# Duty-factor boundaries of current limits when the current density is not uniform over a thick winding

## Statement

**Rule.** A conductor carries rectangular unipolar current pulses of duty $r$, period $T=1/f$ and pulse height $J$. All densities named here are total current divided by cross-section. With limits $J_{avg}<J_{rms}<J_{peak}$ on the average, rms and peak density, the allowed pulse height is

$$J_{max}(r)=\min\left(J_{peak},\ \frac{J_{rms}}{\sqrt r},\ \frac{J_{avg}}{r}\right).$$

Define

$$r_p=\left(\frac{J_{rms}}{J_{peak}}\right)^2,\qquad r_a=\left(\frac{J_{avg}}{J_{rms}}\right)^2 .$$

If $J_{avg}J_{peak}>J_{rms}^2$, then $r_p<r_a$. The peak limit rules for $r<r_p$, the rms limit for $r_p<r<r_a$, and the average limit for $r>r_a$. If $J_{avg}J_{peak}\le J_{rms}^2$, the rms limit has no interval of its own, and the peak and average limits meet at $r=J_{avg}/J_{peak}$.

**Assumption examined.** The term $J_{rms}/\sqrt r$ presumes that the current fills the cross-section uniformly at every instant.

**Correction.** Let the conductor be a strip of thickness $d$ and resistivity $\rho$, with equal and opposite magnetic fields on its two faces. Each abrupt current edge then dissipates extra heat, and the rms term becomes $J_{rms}/\sqrt{r+s}$ with

$$s=\frac{\mu_0 d^2 f}{12\rho},$$

provided that successive edges are far enough apart for the current to spread out between them. For $s<r_p$ the two boundaries become

$$r_p'=r_p-s,\qquad r_a'=\frac{r_a+\sqrt{r_a^2+4r_a s}}{2}=r_a+s-\frac{s^2}{r_a}+\dots$$

To first order, each boundary moves outward by $s$, and the interval ruled by the rms limit widens by $2s$. The condition for this interval to exist becomes $J_{avg}J_{peak}+sJ_{peak}^2>J_{rms}^2$.

## Size in a thick inductor winding

The model is a thick winding of a coupled inductor in a switching converter. The switches turn the winding current on and off, and the ripple on the pulse top is set to zero. The strip is 30 µm thick and the switching frequency is 10 MHz. The resistivity is assumed to be 2.0 × 10⁻⁸ Ω m. The assumed limits are $J_{avg}$ = 400 A/mm², $J_{rms}$ = 600 A/mm² and $J_{peak}$ = 1500 A/mm². The results belong to this model.

The table compares uniform current with two field arrangements. "Two-sided" means equal and opposite fields on the faces. "One-sided" means that the field vanishes on one face; this case is derived in the last section.

| Quantity | Uniform current | Two-sided field | One-sided field |
|---|---|---|---|
| added duty $s$ for separated edges | 0 | 0.0471 | 0.188 |
| boundary between peak and rms limits | 0.160 | 0.113 | 0.0356 |
| boundary between rms and average limits | 0.444 | 0.487 | 0.587 |
| allowed pulse height at $r=r_p$, A/mm² | 1500 | 1320 | 1030 |

With a two-sided field, the uniform-current rule overstates the allowed pulse height most at $r=r_p$. The corrected value there is lower by 12.1 %. A winding operated at the uncorrected limit at this duty would dissipate 1.29 times the permitted mean heat.

The duty $r$ is varied in the plot of the allowed pulse height, with the thickness fixed at 30 µm, the frequency at 10 MHz, and the resistivity and the three limits at their assumed values. The curves coincide on the peak limit at low duty and on the average limit at high duty. Between them the rms limit is lowered and its interval widened, more by the one-sided field than by the two-sided one, and the gap to the uniform-current curve is largest at $r_p$.

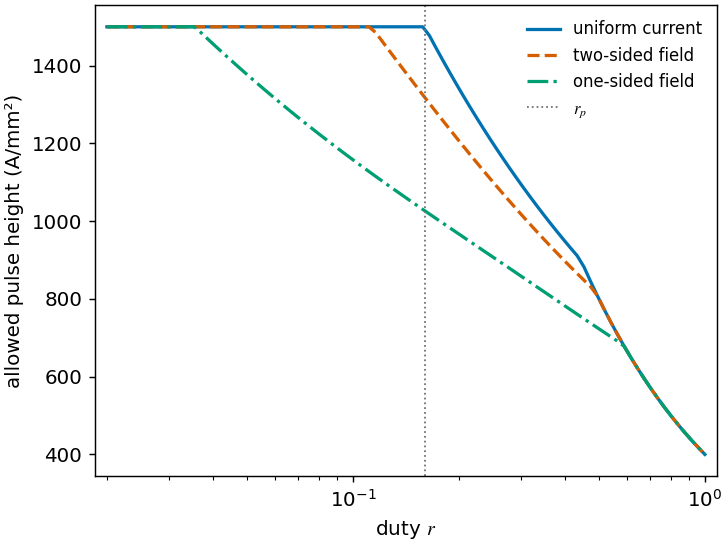

## Proof

### 1. The three limits and the place of the assumption

The time average of a rectangular pulse train is $rJ$, so the average limit gives $J\le J_{avg}/r$. The peak limit gives $J\le J_{peak}$.

The rms limit is a heating limit. It is defined here by a steady, uniform current of density $J_{rms}$, which produces the permitted heat per volume $\rho J_{rms}^2$. The premises are a constant resistivity, a period short enough for the temperature to follow the mean heat, and a temperature that depends on the heat averaged over the cross-section. Let $j(x,t)$ be the local current density divided by $J$. The limit then reads

$$\rho J^2\,\overline{\langle j^2\rangle}\le\rho J_{rms}^2,$$

where $\langle\ \rangle$ is the average over the section and the bar is the average over a period.

The assumption enters at this point. If $j=1$ during the pulse and $j=0$ otherwise, then $\overline{\langle j^2\rangle}=r$, which gives $J\le J_{rms}/\sqrt r$. Comparing this bound with $J_{peak}$ gives $r_p$, and comparing it with $J_{avg}/r$ gives $r_a$. The inequality $r_p<r_a$ is equivalent to $J_{rms}^2<J_{avg}J_{peak}$.

In general, write $j=\langle j\rangle+j_e$ with $\langle j_e\rangle=0$. The cross term vanishes on averaging over the section, so

$$\overline{\langle j^2\rangle}=r+\overline{\langle j_e^2\rangle}.$$

The correction is the second term. It is never negative.

### 2. Current after one edge

Let the strip occupy $-d/2<x<d/2$. The current flows along $z$, and the magnetic field $H$ points along $y$ and depends on $x$ and $t$. With displacement current omitted and permeability $\mu_0$, the laws of Ampère and Faraday give, for the local density $J_z$,

$$J_z=\frac{\partial H}{\partial x},\qquad \rho\frac{\partial J_z}{\partial x}=\mu_0\frac{\partial H}{\partial t}.$$

Differentiating the second equation with respect to $x$ and inserting the first gives

$$\frac{\partial J_z}{\partial t}=D\frac{\partial^2J_z}{\partial x^2},\qquad D=\frac{\rho}{\mu_0}.$$

Let the total current rise at $t=0$ from zero to a value whose section mean is $J$. The face fields are then $H(\pm d/2)=\pm Jd/2$. They stay constant after the edge, so $\partial J_z/\partial x=0$ at both faces. The even solutions that satisfy this condition are cosines:

$$j(x,t)=1+\sum_{n=1}^{\infty}c_n\cos\frac{2\pi nx}{d}\,e^{-\lambda_nt},\qquad \lambda_n=\frac{4\pi^2n^2D}{d^2}.$$

Immediately after the edge, the field has not yet entered the strip. Integrating $j$ from the midplane gives the condition

$$0=x+\sum_{n=1}^{\infty}\frac{c_nd}{2\pi n}\sin\frac{2\pi nx}{d},\qquad |x|<\frac d2 .$$

The Fourier series of $x$ on this interval is

$$x=-\sum_{n=1}^{\infty}\frac{(-1)^nd}{\pi n}\sin\frac{2\pi nx}{d}.$$

Comparison gives $c_n=2(-1)^n$. At the faces all terms of $j$ have the same sign, so the current starts there and spreads inward.

### 3. Extra heat of one edge

The cosines are orthogonal, and the section average of each squared cosine is $1/2$. Hence

$$\langle j_e^2\rangle=\sum_{n=1}^{\infty}\frac{c_n^2}{2}e^{-2\lambda_nt}=2\sum_{n=1}^{\infty}e^{-2\lambda_nt}.$$

Integration over all times after the edge gives

$$\tau=\int_0^\infty\langle j_e^2\rangle\,dt=\sum_{n=1}^{\infty}\frac1{\lambda_n}=\frac{d^2}{4\pi^2D}\,\frac{\pi^2}{6}=\frac{d^2}{24D}.$$

The edge therefore adds as much heat as a uniform current of density $J$ flowing for the time $\tau$. In the two-sided model, $\tau$ is 2.36 ns.

At the falling edge the imposed change has the opposite sign. By linearity, $j_e$ changes sign and its square does not. The falling edge adds the same $\tau$, although the total current is then zero. With two separated edges per period,

$$\overline{\langle j^2\rangle}=r+\frac{2\tau}{T}=r+s,\qquad s=\frac{d^2f}{12D}=\frac{\mu_0d^2f}{12\rho}.$$

### 4. Edges that overlap

The repeated pulse train can be solved mode by mode. Let $c_nb_n(t)$ be the amplitude of mode $n$. Between edges, $b_n$ decays at the rate $\lambda_n$. It jumps by $+1$ at a rising edge and by $-1$ at a falling edge. Set

$$p_n=e^{-\lambda_nrT},\qquad q_n=e^{-\lambda_n(1-r)T}.$$

Let $b_n=A_n$ just after the rising edge and $b_n=-B_n$ just after the falling edge. Periodicity requires $A_n=1-B_nq_n$ and $B_n=1-A_np_n$, so

$$A_n=\frac{1-q_n}{1-p_nq_n},\qquad B_n=\frac{1-p_n}{1-p_nq_n}.$$

The integral of $b_n^2$ over one period is

$$\frac{A_n^2(1-p_n^2)+B_n^2(1-q_n^2)}{2\lambda_n}=\frac{K_n}{\lambda_n},\qquad K_n=\frac{(1-p_n)(1-q_n)}{1-p_nq_n}.$$

The added duty for any pulse spacing is therefore

$$s(r)=\frac2T\sum_{n=1}^{\infty}\frac{K_n}{\lambda_n}.$$

To compare it with the constant $s$, note that

$$1-K_n=\frac{p_n+q_n-2p_nq_n}{1-p_nq_n}\le p_n+q_n .$$

The left side is not negative, and $p_n\le p_1$, $q_n\le q_1$. This gives the bound

$$0\le s-s(r)\le s\,(p_1+q_1),\qquad p_1=e^{-\pi^2r/(3s)},\quad q_1=e^{-\pi^2(1-r)/(3s)}.$$

The constant $s$ thus applies when both exponentials are small compared with one. In the two-sided model, their sum at the lower boundary is 3.8 × 10⁻⁴. Using $s(r)$ instead of $s$ moves that boundary by 1.1 × 10⁻⁵.

The average limit needs no correction, even locally. The integral of $b_n$ over a period is $[A_n(1-p_n)-B_n(1-q_n)]/\lambda_n$, which is zero. The time-averaged current density is therefore $rJ$ at every depth inside the strip.

### 5. Corrected boundaries

Put $g(r)=r+s(r)$. The product $p_nq_n=e^{-\lambda_nT}$ does not depend on $r$, and $-p_n-q_n$ is a concave function of $r$. Each $K_n$ is therefore concave, and so is $g$. Moreover, $K_n$ vanishes at $r=0$ and at $r=1$, so $g(0)=0$ and $g(1)=1$.

- **Peak and rms limits** meet where $g(r)=r_p$. A concave function that rises from 0 to 1 between the end points takes a value $r_p<1$ once.
- **Rms and average limits** meet where $g(r)/r^2=1/r_a$. Concavity with $g(0)=0$ makes $g(r)/r$ non-increasing, so $g(r)/r^2$ decreases strictly. It falls from infinity to 1, and $1/r_a>1$, so there is one crossing.

For separated edges, $g(r)=r+s$. The first condition gives $r_p'=r_p-s$. The second becomes

$$r^2-r_ar-r_as=0,$$

whose positive root is $r_a'$. Its derivative with respect to $s$ at $s=0$ is 1, which proves the first-order shift.

The peak and average limits are equal at $r=J_{avg}/J_{peak}$. The rms limit has an interval of its own when it lies below both at this duty:

$$\frac{J_{rms}^2}{J_{avg}/J_{peak}+s}<J_{peak}^2 .$$

Multiplying out gives $J_{avg}J_{peak}+sJ_{peak}^2>J_{rms}^2$.

### 6. Largest reduction of the allowed pulse height

Take constant $s<r_p<r_a$ and divide the corrected allowed height by the uncorrected one.

| Duty | Ratio | Trend with rising $r$ |
|---|---|---|
| $r<r_p-s$ | $1$ | constant |
| $r_p-s<r<r_p$ | $\sqrt{r_p/(r+s)}$ | falls |
| $r_p<r<r_a$ | $\sqrt{r/(r+s)}$ | rises |
| $r_a<r<r_a'$ | $r/\sqrt{r_a(r+s)}$ | rises |
| $r>r_a'$ | $1$ | constant |

The minimum lies at $r=r_p$ and equals $(1+s/r_p)^{-1/2}$. At the uncorrected pulse height the heat there is $1+s/r_p$ times the permitted value.

### 7. Edges of finite duration

Replace the abrupt pulse train by its running average over time, taken with a non-negative weight of total 1. The diffusion equation is linear, so the local density $j$ is replaced by the same running average. The square of an average is at most the average of the square. The mean heat therefore does not exceed $\rho J^2[r+s(r)]$, while the average current is unchanged. For edges formed in this way, the abrupt-edge result is an upper bound on the heat.

## One-sided magnetic field

Suppose that the field vanishes on the face $x=0$ and equals $\langle J_z\rangle d$ on the face $x=d$. Reflection in the plane $x=0$ produces a strip of thickness $2d$ with the same mean density and with equal and opposite face fields. Every earlier formula applies with $d$ replaced by $2d$, so

$$s_{one}=4s=\frac{\mu_0d^2f}{3\rho}.$$

In the model winding this is 0.188, which exceeds $r_p$ = 0.160. The expression $r_p-s_{one}$ is negative, so the separated-edge formula gives no lower boundary. The condition $g(r)=r_p$ with the full sum $s(r)$ for thickness $2d$ still has its one solution, $r$ = 0.0356. The same sum puts the upper boundary at $r$ = 0.587. Between these duties the rms limit rules.